\section*{Blind wavelengths of the overlay swing curve: a worked problem}

Two gratings of equal pitch lie one above the other, with a transparent film between them. A lateral shift between the gratings makes the $+1$ and $-1$ diffraction orders unequal in power, and this difference measures the overlay. For a fixed shift the difference oscillates with the wavelength. We call this oscillation the \emph{swing curve} and its zeros the \emph{blind wavelengths}.

\subsection*{Problem}

\paragraph{Stack.} Both gratings have the pitch $P=2000$~nm. They are separated by a spacer of thickness $T=800$~nm. The spacer is a model of a polysilicon film in a transparent infrared range: it is assumed to be lossless and to have the assumed, wavelength-independent index $n=3.5$. Above the top grating is air, with index 1. All numerical results on this page belong to this model.

\paragraph{Illumination.} A monochromatic plane wave arrives at normal incidence, with its electric field along the grating lines. Its vacuum wavelength $\lambda$ can be tuned from 1200~nm to 1650~nm. An objective of numerical aperture $\mathrm{NA}=0.9$ collects the reflected first orders.

\paragraph{Premises of the model.}
\begin{enumerate}
\item The gratings are thin: each acts in a single plane, where it multiplies the field by a periodic function of position. Each is mirror symmetric about the centre of one of its lines.
\item Each first order is the sum of two waves. One is diffracted in reflection by the top grating. The other passes the top grating in zeroth order, crosses the spacer, is diffracted in reflection by the bottom grating, crosses the spacer again and leaves in zeroth order. The model contains no further reflections.
\item There is no extra grating phase. Apart from the phases due to the lateral shift and to propagation in the spacer, the two waves have real, positive amplitudes $a$ (top) and $b$ (bottom), which include all transmission factors. We assume $a=0.1$ and $b=0.05$ at all wavelengths of the band, normalised so that the squared modulus of a field is a fraction of the incident power.
\end{enumerate}

\paragraph{Target.} The overlay $v$ is the unintended displacement of the top grating relative to the bottom one. The target has two pads with the built-in offsets $+d$ and $-d$, where $d=100$~nm. The total shift is therefore $v+d$ on pad 1 and $v-d$ on pad 2. The asymmetry $A$ of a pad is the power fraction in order $+1$ minus that in order $-1$.

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Derive the asymmetry as a function of shift and wavelength.
\item[(b)] Derive the blind wavelengths, with the conditions under which they exist and can be observed from air.
\item[(c)] Find the blind wavelengths and the wavelengths of greatest sensitivity in the band.
\item[(d)] At the longest wavelength of greatest sensitivity in the band, the pads give the made-up readings $A_1=0.00654$ and $A_2=-0.00582$. Find the overlay. Then let each of the four measured power fractions carry independent noise with the assumed standard deviation $\sigma=0.00001$. Find the resulting uncertainty of an overlay near zero, at that wavelength and for a fixed source at $\lambda_{\mathrm f}=1550$~nm.
\item[(e)] Find how far the spacer thickness may drift before these two wavelengths become blind.
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions.} Fields vary in time as $e^{-i\omega t}$, so a wave gains a positive phase as it propagates. The $x$ axis runs across the grating lines. The $z$ axis points into the stack, with the top grating at $z=0$ and the bottom grating at $z=T$. We write $k=2\pi/\lambda$ and $G=2\pi/P$. Order $q$ is the wave that varies along the surface as $e^{iqGx}$, so order $+1$ travels towards positive $x$. A line of the bottom grating is centred at $x=0$, and a line of the top grating at $x=s$.

\subsubsection*{(a) The asymmetry}

Let $r(x)=\sum_q r_q e^{iqGx}$ be the reflection function of a thin grating centred at the origin. Mirror symmetry means $r(-x)=r(x)$, which gives $r_{+1}=r_{-1}$. The same grating displaced by $s$ has
\begin{equation}
r(x-s)=\sum_q r_q\,e^{-iqGs}\,e^{iqGx}.
\label{eq:shift}
\end{equation}
A displacement thus multiplies the orders $\pm1$ by $e^{\mp iGs}$ and leaves the zeroth order unchanged. The same holds for the transmission function, so the wave that passes the top grating twice in zeroth order does not depend on $s$.

This second wave travels down through the spacer along $z$ and gains the phase $nkT$. It returns with the transverse wavenumber $\pm G$. Its wave vector in the spacer has the length $nk$, so it makes an angle $\theta$ with the normal, where
\begin{equation}
\sin\theta=\frac{G}{nk}=\frac{\lambda}{nP},\qquad 0<\theta\le\frac{\pi}{2}.
\label{eq:angle}
\end{equation}
A real angle requires $\lambda\le nP$, with equality for a wave that grazes along the film. On the way up the wave gains the phase $nkT\cos\theta$. The factor $e^{\pm iGx}$ is common to both waves of an order and drops out of their phase difference. The propagation phase of the bottom wave relative to the top wave is then
\begin{equation}
\varphi=nkT\,(1+\cos\theta)=\frac{2\pi T}{\lambda}\left(n+\sqrt{n^2-\frac{\lambda^2}{P^2}}\right),
\label{eq:phase}
\end{equation}
and it is the same for both orders.

Adding the two waves gives the fields and the power fractions,
\begin{equation}
E_{\pm1}=a\,e^{\mp iGs}+b\,e^{i\varphi},\qquad
I_{\pm1}=|E_{\pm1}|^2=a^2+b^2+2ab\cos(\varphi\pm Gs).
\label{eq:power}
\end{equation}
With $\cos(\varphi+Gs)-\cos(\varphi-Gs)=-2\sin\varphi\,\sin Gs$, the asymmetry becomes
\begin{equation}
A=I_{+1}-I_{-1}=K\sin Gs,\qquad K=-4ab\sin\varphi.
\label{eq:asym}
\end{equation}
The shift enters through $\sin Gs$, while the wavelength and the spacer enter through the dimensionless factor $K$. The function $K(\lambda)$ is the swing curve, and the overlay sensitivity at zero shift is $\partial A/\partial s=KG$.

\subsubsection*{(b) The blind wavelengths}

By Eq.~\eqref{eq:asym}, the asymmetry vanishes for every shift when $\varphi=m\pi$ with an integer $m$. To solve this condition, insert $nk=G/\sin\theta$ from Eq.~\eqref{eq:angle} into Eq.~\eqref{eq:phase} and measure the phase in units of $\pi$:
\begin{equation}
\mu\equiv\frac{\varphi}{\pi}=\frac{2T}{P}\,\frac{1+\cos\theta}{\sin\theta}=\frac{2T}{P}\cot\frac{\theta}{2}.
\label{eq:mu}
\end{equation}
As $\lambda$ rises from zero to $nP$, the angle $\theta$ rises from zero to $\pi/2$, and $\mu$ falls monotonically from infinity to $2T/P$. Each integer $m\ge 2T/P$ is therefore reached once, and no smaller integer is reached. At $\mu=m$ the angle satisfies
\begin{equation}
\tan\frac{\theta_m}{2}=u_m,\qquad u_m=\frac{2T}{mP}.
\label{eq:u}
\end{equation}
The half-angle formulas give $\sin\theta_m=2u_m/(1+u_m^2)$ and $\cos\theta_m=(1-u_m^2)/(1+u_m^2)$. Since $\lambda_m=nP\sin\theta_m$, the blind wavelengths are
\begin{equation}
\boxed{\;\lambda_m=\frac{4nT/m}{1+u_m^2}=\frac{4\,m\,n\,T\,P^2}{m^2P^2+4T^2},\qquad m\ge\frac{2T}{P}.\;}
\label{eq:blind}
\end{equation}
This result holds for normal incidence, a lossless spacer and premises 1 to 3. It contains neither $a$ nor $b$, so changing the strength of either grating without changing its phase does not move a blind wavelength. For $P\to\infty$ it tends to $4nT/m$, the value for two passes along the normal. At finite pitch the oblique return has the smaller phase $nkT\cos\theta$, and $\lambda_m$ is shorter by the factor $1/(1+u_m^2)$.

The bound on $m$ in Eq.~\eqref{eq:blind} refers to propagation inside the spacer. To reach the detector, the first orders must also propagate in air, where the sine of their angle is $\lambda/P$. This requires $\lambda<P$, that is $\sin\theta<1/n$. By Eq.~\eqref{eq:mu}, a blind wavelength can be observed from air if
\begin{equation}
m>\frac{2T}{P}\left(n+\sqrt{n^2-1}\right),
\label{eq:air}
\end{equation}
and the objective collects its first orders if also $\lambda_m/P\le\mathrm{NA}$.

At a blind wavelength Eq.~\eqref{eq:power} gives
\begin{equation}
I_{+1}=I_{-1}=a^2+b^2+2(-1)^m ab\cos Gs\;\ge\;(a-b)^2.
\end{equation}
With our unequal amplitudes both orders still carry light, but their powers are equal whatever the shift. Because $\varphi$ passes through $m\pi$ monotonically, $K$ changes sign at each blind wavelength.

\subsubsection*{(c) Numbers for the band}

The bound for propagation in the spacer is
\begin{equation}
\frac{2T}{P}=\frac{2\times 800\ \mathrm{nm}}{2000\ \mathrm{nm}}=0.800,
\end{equation}
which every positive integer satisfies. Equation~\eqref{eq:air} is stricter: it demands $m>5.48$, hence $m\ge6$. At the long end of the band $\lambda/P=0.825$, which is below the numerical aperture, so the first orders are collected throughout the band.

Equation~\eqref{eq:phase} gives $\mu=9.26$ at 1200~nm and $\mu=6.69$ at 1650~nm. The integers between these values are $m=7$, 8 and 9, so the band contains three blind wavelengths. For the first of them,
\begin{equation}
\lambda_7=\frac{4\times7\times 3.5\times 800\ \mathrm{nm}\times(2000\ \mathrm{nm})^2}{7^2\,(2000\ \mathrm{nm})^2+4\,(800\ \mathrm{nm})^2}=1579.4\ \mathrm{nm}.
\end{equation}
The table lists all three, together with the large-pitch limit and its excess over $\lambda_m$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $\cos\theta_m$ & $\lambda_m$ (nm) & $4nT/m$ (nm) & excess (nm)\\
\hline
7 & 0.9742 & 1579.4 & 1600.0 & 20.6\\
8 & 0.9802 & 1386.1 & 1400.0 & 13.9\\
9 & 0.9843 & 1234.7 & 1244.4 & 9.8\\
\hline
\end{tabular}
\end{center}

Since $a$ and $b$ are constant, $|K|$ is greatest where $|\sin\varphi|=1$, that is at half-integer $\mu$. There it equals $4ab=0.0200$. The steps from Eq.~\eqref{eq:mu} to Eq.~\eqref{eq:blind} did not use the fact that $m$ is an integer, so the same formula gives these wavelengths. Two of them lie in the band:
\begin{equation}
\lambda_{15/2}=1476.5\ \mathrm{nm},\qquad \lambda_{17/2}=1306.1\ \mathrm{nm}.
\end{equation}
At the first, $\sin\varphi=-1$ and $K=+4ab$. At the second, $\sin\varphi=+1$ and $K=-4ab$.

Where in the band is the target blind, and how much does the finite pitch matter? The plot shows the swing curve $K(\lambda)$ for $T=800$~nm, $n=3.5$, $a=0.1$ and $b=0.05$, both at the pitch $P=2000$~nm and in the limit $P\to\infty$. At the actual pitch $K$ swings between the extremes $\pm 0.0200$ and changes sign at $\lambda_9$, $\lambda_8$ and $\lambda_7$, while the large-pitch limit puts each zero at a longer wavelength, with an excess that grows from 9.8~nm at $\lambda_9$ to 20.6~nm at $\lambda_7$.

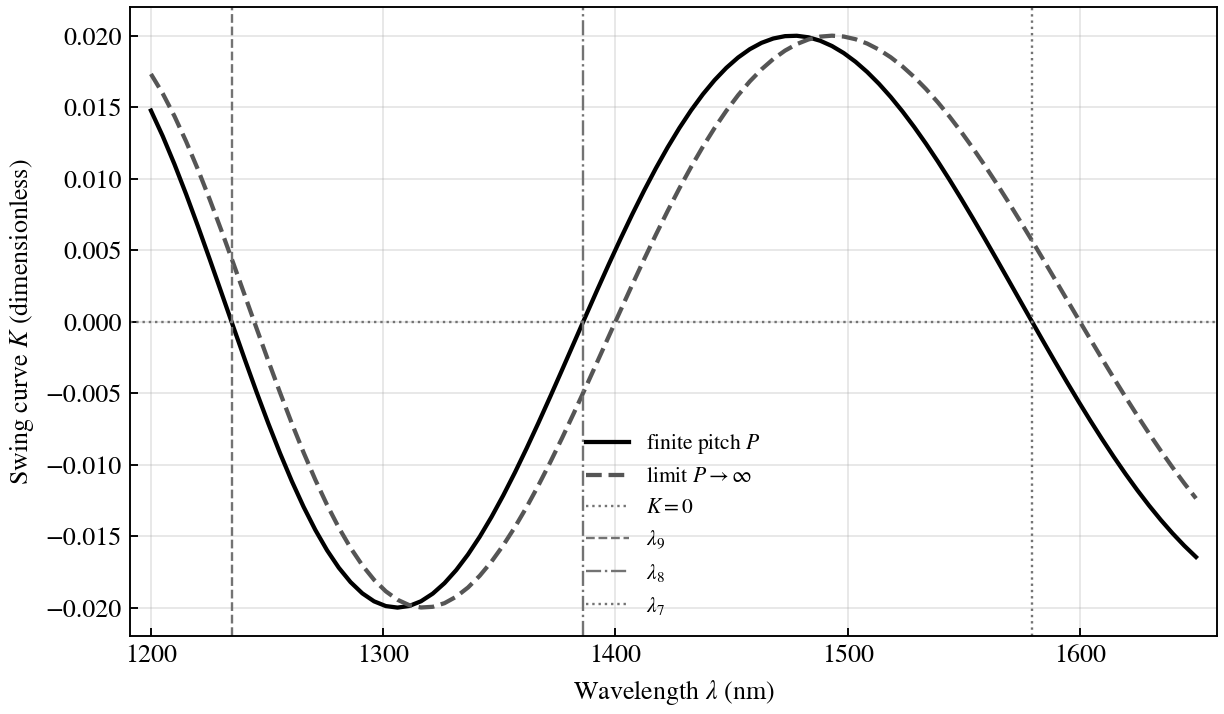

\subsubsection*{(d) Overlay and its uncertainty}

The two pads share the same stack and hence the same $K$. Their asymmetries are $A_1=K\sin G(v+d)$ and $A_2=K\sin G(v-d)$, whose sum and difference obey
\begin{equation}
\frac{A_1+A_2}{2}=K\sin Gv\,\cos Gd,\qquad \frac{A_1-A_2}{2}=K\cos Gv\,\sin Gd.
\label{eq:sumdiff}
\end{equation}
For $K\ne0$, $0<d<P/4$ and $|v|<P/4$, we can divide one by the other and solve for the overlay:
\begin{equation}
v=\frac{1}{G}\arctan\!\left(\frac{A_1+A_2}{A_1-A_2}\,\tan Gd\right).
\label{eq:overlay}
\end{equation}
The factor $K$ has cancelled, together with its sign. At a blind wavelength both the sum and the difference vanish, and Eq.~\eqref{eq:overlay} gives no value.

The readings were taken at $\lambda_{15/2}$. With $G=0.00314\ \mathrm{nm}^{-1}$ and $Gd=0.314$~rad, they give
\begin{equation}
v=\frac{2000\ \mathrm{nm}}{2\pi}\arctan\left(0.0583\times 0.325\right)=6.0\ \mathrm{nm}.
\end{equation}
The top grating is displaced towards positive $x$. Putting this $v$ back into the difference in Eq.~\eqref{eq:sumdiff} returns $K=0.0200$, in agreement with $+4ab$.

For the uncertainty we work to first order in the noise and at $v=0$. The mean of $A_1+A_2$ is then zero, so a fluctuation of the denominator in Eq.~\eqref{eq:overlay} has no first-order effect. A fluctuation of the numerator produces
\begin{equation}
\delta v=\frac{\tan Gd}{G}\,\frac{\delta(A_1+A_2)/2}{K\sin Gd}=\frac{\delta(A_1+A_2)/2}{KG\cos Gd}.
\end{equation}
The sum $A_1+A_2$ contains four independent power fractions, so its standard deviation is $2\sigma$. The standard deviation of the overlay is therefore
\begin{equation}
\sigma_v=\frac{\sigma}{|K|\,G\cos Gd}=\frac{\sigma P}{8\pi ab\,|\sin\varphi|\cos Gd}.
\label{eq:noise}
\end{equation}
At $\lambda_{15/2}$ this is $\sigma_v=0.167$~nm, the smallest value in the band. The fixed source at 1550~nm lies 29.4~nm below $\lambda_7$ and has $\mu=7.136$, so that $|\sin\varphi|=0.415$. Its uncertainty is $\sigma_v=0.404$~nm, larger by a factor of 2.41.

\subsubsection*{(e) Drift of the spacer thickness}

At fixed $\lambda$, $n$ and $P$, the angle $\theta$ is fixed, and Eq.~\eqref{eq:mu} makes $\mu$ proportional to the thickness. A wavelength with the phase $\mu$ at the nominal thickness $T$ thus becomes blind at the thicknesses
\begin{equation}
T_m=T\,\frac{m}{\mu}.
\label{eq:thick}
\end{equation}
For $\lambda_{15/2}$ the nearest ones are $T_7=746.7$~nm and $T_8=853.3$~nm, a drift of $\pm 53.3$~nm. For the fixed source the nearest one is $T_7=784.7$~nm. A spacer that is thinner than nominal by 15.3~nm, or 1.9\,\%, makes this source blind.

The same drift follows from the motion of the blind wavelength. Differentiating Eq.~\eqref{eq:blind} gives
\begin{equation}
\frac{\partial\lambda_m}{\partial T}=\frac{\lambda_m}{T}\,\frac{m^2P^2-4T^2}{m^2P^2+4T^2}=\frac{\lambda_m}{T}\cos\theta_m.
\end{equation}
For $m=7$ the blind wavelength moves by 1.92~nm per nanometre of thickness. To first order, it reaches the fixed source after a thinning of $(29.4\ \mathrm{nm})/1.92=15.3$~nm, in agreement with Eq.~\eqref{eq:thick}.

Finally, define the thickness window as the range in which $\sigma_v$ stays within twice its smallest value. By Eq.~\eqref{eq:noise} this means $|\sin\varphi|\ge1/2$, so the phase may move by $\pi/3$ to either side of a maximum of $|K|$. For a wavelength whose nominal $\mu$ is a half-integer, the window is
\begin{equation}
|\Delta T|\le\frac{T}{3\mu}.
\end{equation}
This gives $\pm 35.6$~nm at $\lambda_{15/2}$ and $\pm 31.4$~nm at $\lambda_{17/2}$. The two wavelengths have the same uncertainty at the nominal thickness, and the longer one, 1476.5~nm, tolerates the larger drift of the spacer.